# Margin comments on the Fermi-surface projection bound

**Statement.** Two grains meet at a flat, coherent boundary, the plane $z=0$. The conductance per area between them obeys

$$\frac{G}{A}\le\frac{2e^2}{h}\int\frac{d^2k}{(2\pi)^2}\,\min\big(M_1(\mathbf k),M_2(\mathbf k)\big).$$

**Conventions.**

- Electrons are independent and spin-degenerate, without spin-orbit coupling. Scattering is elastic, the temperature is zero and the voltage is small. The elementary charge $e$ is positive.
- "Coherent" means that both grains and the boundary share a two-dimensional lattice of translations with cell area $A_c$. The parallel Bloch vector $\mathbf k$ runs over the Brillouin zone of this lattice, whose area is $(2\pi)^2/A_c$.
- $M_i(\mathbf k)$ is the number, per spin, of Bloch waves of grain $i$ at the Fermi energy $E_F$ with parallel vector $\mathbf k$ and velocity $v_z>0$.
- $G$ is the two-terminal conductance: each grain is fed by a reservoir through a contact that does not reflect.
- Vectors $\mathbf k$ at which some wave at $E_F$ has $v_z=0$ are assumed to fill no area.

## Comment 1, on "sum over the modes"

**Problem 1.** Show that a grain has as many backward as forward waves at each $\mathbf k$, and derive the conductance per area from the transmission amplitudes.

**Solution.** Fix $\mathbf k$. The boundary is a lattice plane of the grain, so the reciprocal lattice has a vector along $z$, and the energy bands, sorted by energy, are continuous periodic functions of $k_z$. Over one period such a function crosses the level $E_F$ upward as often as downward. The velocity is $v_z=\hbar^{-1}\partial E/\partial k_z$, so upward crossings are forward waves and downward crossings are backward waves. Their numbers are equal, both $M_i(\mathbf k)$.

Now let the reservoir of grain 1 fill states up to an energy $eV$ above that of grain 2. One forward mode of one spin carries the current

$$e\int\frac{dk_z}{2\pi}\,v_z=\frac{e}{2\pi\hbar}\int dE=\frac{e^2}{h}V .$$

The velocity cancels against the density of states, so fast and slow waves count alike. Let $t(\mathbf k)$ be the $M_2\times M_1$ matrix of transmission amplitudes between waves normalised to unit current. The transmitted part of the current, summed over the incoming modes, is $(e^2/h)V\,\mathrm{Tr}\,t^\dagger t$.

Shared translations conserve $\mathbf k$, so each $\mathbf k$ is a separate conductor. An area $A$ holds $A\,d^2k/(2\pi)^2$ values of $\mathbf k$ in the element $d^2k$, and spin gives a factor 2:

$$\frac GA=\frac{2e^2}{h}\int\frac{d^2k}{(2\pi)^2}\,\mathrm{Tr}\,t^\dagger t. \tag{1}$$

The word "projection" enters here. $M_i(\mathbf k)$ counts the points of the forward-moving part of the Fermi surface that lie above $\mathbf k$. Its integral is the area of that part's shadow on the boundary plane, counted with multiplicity.

## Comment 2, on "at most the smaller number of modes"

**Problem 2.** Prove $\mathrm{Tr}\,t^\dagger t\le\min(M_1,M_2)$ and find what equality demands. Illustrate it with two modes facing one.

**Solution.** At fixed $\mathbf k$ there are $M_1$ waves that come in from grain 1 and, by Problem 1, $M_2$ that come in from grain 2. The outgoing waves are equally many. The scattering matrix is therefore square:

$$S=\begin{pmatrix} r & t'\\ t & r'\end{pmatrix}.$$

In a stationary state the current along $z$ is the same on both sides. With waves of unit current this reads $S^\dagger S=1$, and for a square matrix also $SS^\dagger=1$. Two diagonal blocks of these equations are

$$r^\dagger r+t^\dagger t=1,\qquad t\,t^\dagger+r'r'^\dagger=1 .$$

The matrices $r^\dagger r$ and $r'r'^\dagger$ have no negative eigenvalues, so no eigenvalue of $t^\dagger t$ or $tt^\dagger$ exceeds 1. The first is an $M_1\times M_1$ matrix, the second an $M_2\times M_2$ matrix, and their traces agree. The common trace is thus at most $M_1$ and at most $M_2$.

Equality has two forms.

- If $M_1\le M_2$, it demands $t^\dagger t=1$, hence $r=0$: nothing that comes from grain 1 is reflected.
- If $M_1>M_2$, it demands $tt^\dagger=1$, hence $r'=0$: nothing that comes from grain 2 is reflected. From grain 1, however, $\mathrm{Tr}\,r^\dagger r=M_1-M_2$ is still thrown back.

"Perfect transmission" therefore refers to the side with fewer modes.

For the illustration take $M_1=2$, $M_2=1$ and $S=1-2vv^{T}$ with the real unit vector $v=(\sin a\cos b,\ \sin a\sin b,\ \cos a)^T$. This $S$ is unitary because $v^Tv=1$. Its last row gives

$$t=-\sin 2a\,(\cos b,\ \sin b),\qquad \mathrm{Tr}\,t^\dagger t=\sin^2 2a\le 1 .$$

The bound is reached at $a=\pi/4$. Even then the first incoming mode alone passes with probability $\cos^2 b$ and the second with $\sin^2 b$. The combination $(\cos b,\sin b)$ passes completely, and the combination $(-\sin b,\cos b)$ is reflected completely.

## Comment 3, on "the minimum stands inside the integral"

**Problem 3.** Complete the proof of the bound. Then show with two crossed elliptical shadows that grains with equal total mode numbers can still have a lower bound than either grain alone. Say also which $\mathbf k$ must be merged before the minimum is taken.

**Solution.** Inserting Problem 2 into (1) at each $\mathbf k$ gives the stated bound. Equality holds when the condition of Problem 2 is met at almost every $\mathbf k$ with $\min(M_1,M_2)>0$.

Since $\min(M_1,M_2)$ exceeds neither $M_1$ nor $M_2$, the integral of the minimum is at most the smaller of the two integrals. The gap between them can be large enough to matter. Take a model boundary with a square lattice of translations. Let $M_1=1$ inside an ellipse with semi-axis $K_1$ along $k_x$ and $K_2<K_1$ along $k_y$, and $M_1=0$ outside. Grain 2 is turned by 90° about $z$, which exchanges the semi-axes. Each shadow has area $\pi K_1K_2$.

In the overlap, the sector $0<\varphi<\pi/4$ is limited by the ellipse that is short along $k_x$. Eight such sectors make up the whole, so with $u=\tan\varphi$

$$8\cdot\frac12\int_0^{\pi/4}\frac{d\varphi}{\cos^2\varphi/K_2^2+\sin^2\varphi/K_1^2}
=4\int_0^1\frac{du}{1/K_2^2+u^2/K_1^2}=4K_1K_2\arctan\frac{K_2}{K_1}.$$

The bound is the fraction $(4/\pi)\arctan(K_2/K_1)$ of the value for one grain alone. For $K_1/K_2=$ 2 the fraction is 0.590. Equal numbers of modes do not help where the modes sit at different $\mathbf k$.

Merging comes first. The boundary conserves $\mathbf k$ up to reciprocal vectors of the *shared* lattice. If the shared cell is larger than the surface cell of a grain, waves whose parallel vectors differ by such a reciprocal vector belong to the same $\mathbf k$ and must be added. Suppose two vectors $\mathbf k$ and $\mathbf k'$ are merged, grain 1 has one mode at $\mathbf k$ and none at $\mathbf k'$, and grain 2 has none at $\mathbf k$ and one at $\mathbf k'$. The sum of separate minima is 0, but the correct minimum is $\min(1,1)=1$. Taking minima before merging would forbid a current that the boundary's symmetry permits.

## Comment 4, on "a twin turns the Fermi surface"

**Problem 4.** Copper is fcc (compiled by D. N. Blaschke). Two copper grains form a twin with a common (111) plane, the boundary plane. Compare $M_1$ with $M_2$ and evaluate the minimum.

**Solution.** Grain 2 is the mirror image of grain 1 under $z\to-z$. A half-turn about [111] describes the same grain, because it differs from the mirror by an inversion, and inversion maps the fcc crystal onto itself.

The mirror leaves translations within the plane unchanged. Both grains thus have the same surface cell and the same zone for $\mathbf k$, and no merging is needed.

The mirror takes a Bloch wave of grain 1 with $(\mathbf k,k_z)$ and velocity $v_z$ to a wave of grain 2 with $(\mathbf k,-k_z)$, the same energy and velocity $-v_z$. Forward waves of grain 2 are therefore images of backward waves of grain 1. By Problem 1 the backward waves are as many as the forward ones, so

$$M_2(\mathbf k)=M_1(\mathbf k)\quad\text{at each }\mathbf k,\qquad \frac GA\le\frac{2e^2}{h}\int\frac{d^2k}{(2\pi)^2}\,M_1(\mathbf k).$$

In an unbroken crystal each Bloch wave crosses a (111) plane without reflection, so there $\mathrm{Tr}\,t^\dagger t=M_1$, and the right side is the conductance of the unbroken crystal between the same contacts. The two shadows coincide although the Fermi surfaces in space are turned against each other. Whatever resistance the twin adds to that of the unbroken crystal comes from reflection, not from missing partner modes.

## Comment 5, on "read the area off the Fermi surface"

**Problem 5.** Evaluate the bound for a model of the twin: an fcc metal with one orbital per atom, hopping amplitude $-\tau$ ($\tau>0$) between nearest neighbours, and an assumed lattice constant $a=$ 3.6 Å. The Fermi energy is assumed to equal the orbital energy, which is set to zero.

**Solution.** An atom has six neighbours in its own (111) plane, at $\pm\mathbf b_1,\pm\mathbf b_2,\pm(\mathbf b_1+\mathbf b_2)$, and three in the next plane up, with parallel offsets $\boldsymbol\delta_1,\boldsymbol\delta_2,\boldsymbol\delta_3$. Write $\alpha=\mathbf k\cdot\mathbf b_1$, $\beta=\mathbf k\cdot\mathbf b_2$ and

$$s=2\cos\alpha+2\cos\beta+2\cos(\alpha+\beta),\qquad f=\sum_j e^{i\mathbf k\cdot\boldsymbol\delta_j}.$$

The six differences $\boldsymbol\delta_i-\boldsymbol\delta_j$ with $i\ne j$ are the six in-plane neighbour vectors, so $|f|^2=3+s$. With $\theta$ the phase advance per plane, measured from the phase of the hopping, the band is

$$E=-\tau s-2\tau|f|\cos\theta .$$

At $E=0$ a pair $\pm\theta$ of travelling waves, one of them forward, exists if $|s|<2\sqrt{3+s}$. Squaring gives $(6-s)(s+2)>0$. Since $s\le 6$, with equality at $\mathbf k=0$, this means $M=1$ for $s>-2$, apart from that one point, and $M=0$ for $s<-2$. The factorisation

$$s+2=8\cos\frac\alpha2\,\cos\frac\beta2\,\cos\frac{\alpha+\beta}2$$

shows that the shadow has straight edges. In the cell $|\alpha|<\pi$, $|\beta|<\pi$ the first two cosines are positive, so $M=1$ where $|\alpha+\beta|<\pi$. This cuts two triangles of area $\pi^2/2$ from a square of area $4\pi^2$. The shadow is a hexagon that fills $3/4$ of the zone.

The in-plane neighbour vectors have length $a/\sqrt2$ and enclose 120°, so $A_c=\sqrt3a^2/4$. The integral of $M$ over $d^2k/(2\pi)^2$ is $(3/4)/A_c=\sqrt3/a^2$, and

$$\frac GA\le\frac{2\sqrt3\,e^2}{h\,a^2}. \tag{2}$$

In the model the bound is 1.04 × 10¹⁵ S/m², which corresponds to a resistance times area of at least 9.66 × 10⁻¹⁶ Ω m². The hopping amplitude has dropped out.

## Comment 6, on "equality requires perfect transmission"

**Problem 6.** Does the model twin reach the bound (2)? What happens if the orbital energy in the boundary plane is shifted by $U$?

**Solution.** Number the (111) planes by $n$, with $n=0$ the boundary plane. Below it the upward offsets are $\boldsymbol\delta_j$. Above it, by the mirror, they are $-\boldsymbol\delta_j$. At fixed $\mathbf k$ the amplitudes obey

$$E\psi_n=(-\tau s+U\delta_{n0})\psi_n-\tau F_n\psi_{n+1}-\tau F_{n-1}^*\psi_{n-1},$$

with $F_n=f$ for $n<0$ and $F_n=f^*$ for $n\ge0$. The twin changes the phase of the hopping and leaves its magnitude as it was. Put $f=|f|e^{i\phi}$ and $\psi_n=e^{i|n|\phi}\chi_n$. Each hopping then becomes $-J$ with $J=\tau|f|$, and for $U=0$ the equation for $\chi_n$ is that of a uniform chain. Its waves pass without reflection, so the model twin with $U=0$ attains the bound.

For $U\neq0$ set $\chi_n=e^{in\theta}+\rho e^{-in\theta}$ for $n\le0$ and $\chi_n=\sigma e^{in\theta}$ for $n\ge0$, with $0<\theta<\pi$. Continuity at $n=0$ gives $1+\rho=\sigma$, hence $\chi_{-1}=\sigma e^{i\theta}-2i\sin\theta$. The equation at $n=0$, with $E+\tau s=-2J\cos\theta$, becomes

$$\sigma\,(2iJ\sin\theta-U)=2iJ\sin\theta .$$

At $E=0$ we have $4J^2\sin^2\theta=4J^2-\tau^2s^2=\tau^2(6-s)(s+2)$, so the transmission probability is

$$T=|\sigma|^2=\frac{(6-s)(s+2)}{(6-s)(s+2)+(U/\tau)^2}.$$

For $U\ne0$ it is below 1 throughout the hexagon, and the conductance lies strictly below the bound. Its fraction of the bound is the mean of $T$ over the hexagon,

$$\langle T\rangle=\frac{2}{3\pi^2}\int_0^{\pi}d\alpha\int_{-\pi}^{\pi-\alpha}d\beta\;T ,$$

where the half $\alpha>0$ suffices because $T$ is even in $\mathbf k$. The added resistance times area, relative to the unbroken crystal, is $(1/\langle T\rangle-1)$ times the inverse of the bound. For three assumed values of $U/\tau$ the model gives:

| $U/\tau$ (assumed) | $\langle T\rangle$ | $G/A$ in S/m² | added resistance × area in Ω m² |
|---|---|---|---|
| 0.5 | 0.933 | 9.66 × 10¹⁴ | 6.96 × 10⁻¹⁷ |
| 1 | 0.829 | 8.59 × 10¹⁴ | 1.99 × 10⁻¹⁶ |
| 2 | 0.621 | 6.43 × 10¹⁴ | 5.90 × 10⁻¹⁶ |

For the copper twin, symmetry alone fixes $M_1=M_2$ and makes the bound equal to the conductance of the unbroken crystal. The numbers in (2) and in the table belong to the one-orbital model. In that model the whole added resistance stems from $U$, and it vanishes when $U=0$.

How far does the conductance of the model twin fall below the bound as the orbital energy in the boundary plane is shifted? The plot shows the fraction $\langle T\rangle$ against $U/\tau$, with the Fermi energy held at $E=0$. The fraction approaches 1 for small shifts and falls steadily as $U$ grows, but at $U/\tau=$ 2 the twin still carries 0.621 of the bound.

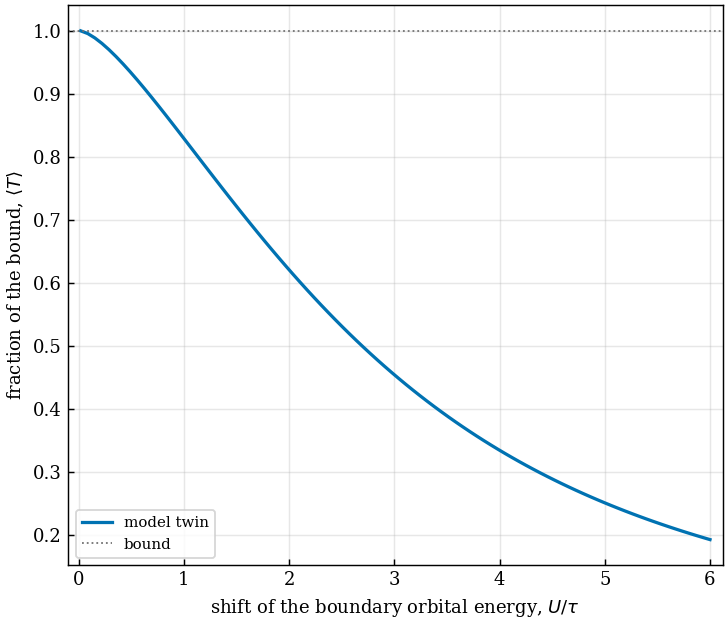

